# Loss of bounded motion in the split-step oscillator

We propagated a harmonic oscillator, $T=p^2/2m$ and $V=m\omega^2x^2/2$, with the Strang step $e^{-iV\tau/2}e^{-iT\tau}e^{-iV\tau/2}$ ($\hbar=1$). The mean position and momentum then follow an exact linear map, controlled only by $z=\omega\tau$. Figure 1 shows this map on both sides of its stability limit.

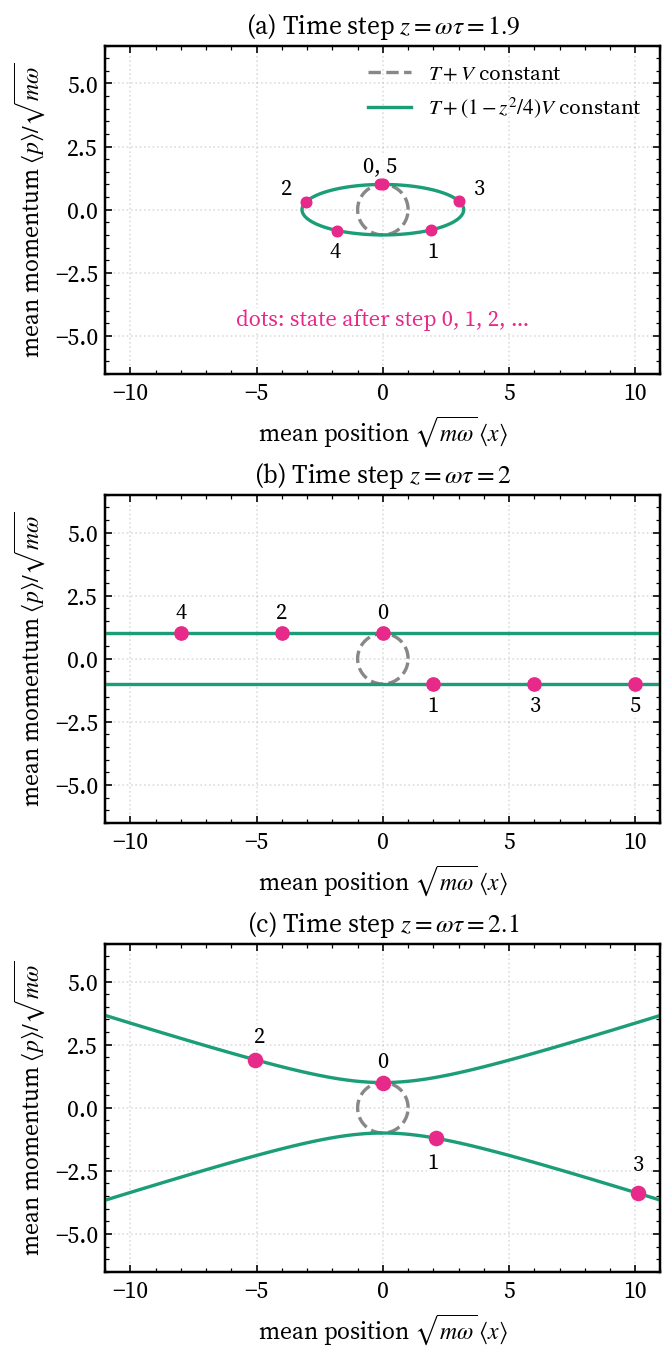

**Figure 1.** Stroboscopic phase-space motion for (a) $z=1.9$, (b) $z=2$ and (c) $z=2.1$, starting from $\langle x\rangle=0$, $\langle p\rangle=\sqrt{m\omega}$. Magenta dots: states after the numbered steps. Teal: level set of the quantity conserved by the map, $T+(1-z^2/4)V$, evaluated at the means. Grey dashed: the exact orbit, $T+V$ constant.

## Bounded, but too fast

In (a), the dots circulate clockwise by less than half a turn per step, on the branch continuous with $\tau\to0$. They nearly close after two turns. Dividing $4\pi$ by the label of the returning dot gives an advance $\theta\approx2.51$ per step, hence a frequency ratio $\tilde\omega/\omega=\theta/z\approx1.32$. This agrees with the exact law $\tilde\omega=(2/\tau)\arcsin(z/2)$. Stability therefore coexists with a frequency error of about one third.

## Conservation without confinement

The dots stay on the teal level set in all three panels, so the instability is not a failure of conservation. What changes is the topology of that set. The effective spring factor $1-z^2/4$ vanishes in (b), where the closed curve has opened into two lines: the momentum only changes sign, while the excursion grows by a constant amount per step. In (c) the factor is negative, and the excursion grows exponentially at long times. Successive dots here alternate between disconnected branches, so no continuous flow conserving this quantity can join them. Each step remains unitary throughout; a conserved norm therefore gives no warning that $\tau$ has reached $2/\omega$.